# Why two magnetic moments are slow to line up

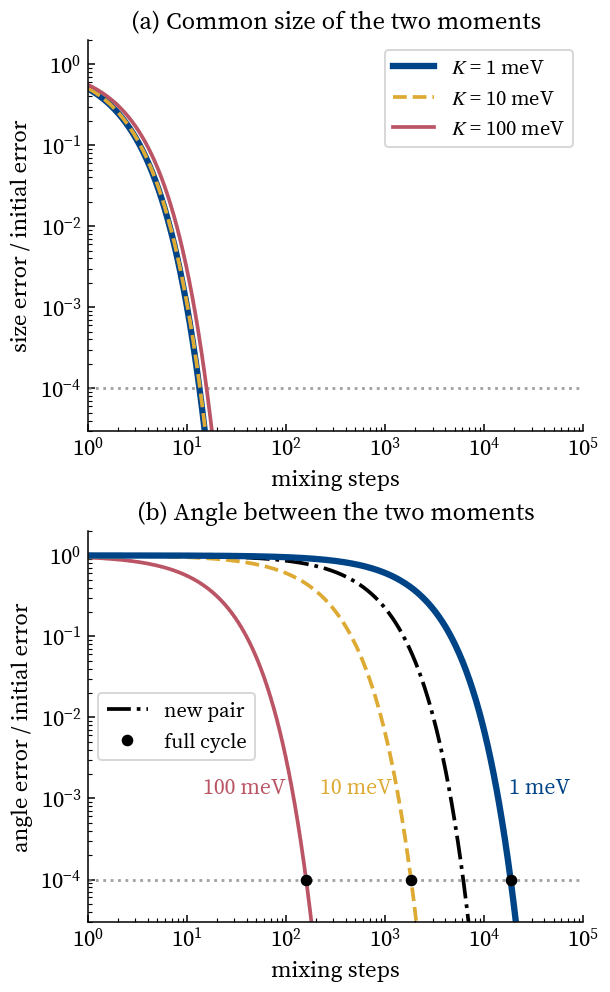

We have two identical model atoms, each with a magnetic moment, and their stable arrangement is antiparallel. The computer guesses the moments, works out how the electrons respond to the fields those moments make, and moves the guess halfway towards the response. That is one mixing step. We start slightly wrong and count steps.

Find a hundred steps on the horizontal axis. In the upper panel, every curve has already left through the floor: the moments have their right size. Now go up from the same place in the lower panel, to the thick blue curve. How much of the angle error has gone? Hardly any.

Here is the reason. Each atom's electrons sit mainly in a field made by that atom's own moment. If the guess points the wrong way, so does this field, and the response comes out pointing almost the same wrong way. Only the neighbour pulls it towards the right direction, and its pull is weak.

Two energies are competing. One is $K$, the stiffness of the coupling between the atoms: a small angle error $\varphi$ costs $K\varphi^2/2$. The other is $E_S$, the energy an atom gains by having its moment, here about 1 eV. The response corrects a fraction $K/E_S$ of the angle error, and we move only a fraction $\alpha=0.5$ of the way there. For $K=1$ meV, each step therefore removes

$$\alpha\,\frac{K}{E_S}\approx 0.5\times\frac{1\ \text{meV}}{1000\ \text{meV}}=0.0005$$

of the error that is left. To shrink the error by a factor $10^4$, the dotted line, we need

$$n\approx\frac{E_S}{K}\,\frac{\ln 10^4}{\alpha}=1000\times\frac{9.21}{0.5}\approx 18\,400$$

steps. Check that against the black dot on the blue curve. The dots are counts from the full nonlinear calculation; the curves are the simple damping law.

Now slide your eye left along the dotted line, from dot to dot. Each time $K$ grows tenfold, the dot moves by about one decade. That is what $n\propto 1/K$ looks like on a logarithmic axis: the curve keeps its shape and shifts sideways.

**Your turn.** The dash-dotted black curve belongs to a new pair: same kind of atoms, same mixing, but I haven't told you the coupling. Read off where it crosses the dotted line. Divide the blue count by your reading, and you have $K$ in meV.

*(Pause.)*

You should be close to 3 meV. You've obtained a coupling energy just by watching how slowly a calculation converges.

One more. Suppose the charges in this new pair become unstable unless we mix more gently, with $\alpha=0.05$. Where does the black curve go, and does it still reach the dotted line before the right-hand edge of the panel?

*(Pause.)*

It moves one decade to the right, and yes, it just fits.

Now the red curve, 100 meV, because the law begins to bend there. Our formula with $E_S=1$ eV gives 184 steps, but the dot lies nearer 160. Stronger coupling has shrunk the moments a little, so $E_S$ has dropped to 0.89 eV, and the neighbour has less to overcome. That accounts for most of the difference.

Look at red in the upper panel too. There it is the *slowest* curve, though below it is the fastest. In this model, with its half-filled orbitals, the two corrections share a fixed budget: if the response corrects a fraction $\varepsilon$ of the angle error, it corrects $1-\varepsilon$ of the size error. What the angle gains, the size loses.

So take this to your own calculations. With plain mixing, a tiny change per step may mean that you have arrived, or that $K/E_S$ is tiny. Estimate that ratio before you decide when to stop. And if the wait is too long, use a method that enlarges the correction to the angle by about $E_S/K$: it removes the very factor that spreads these curves apart.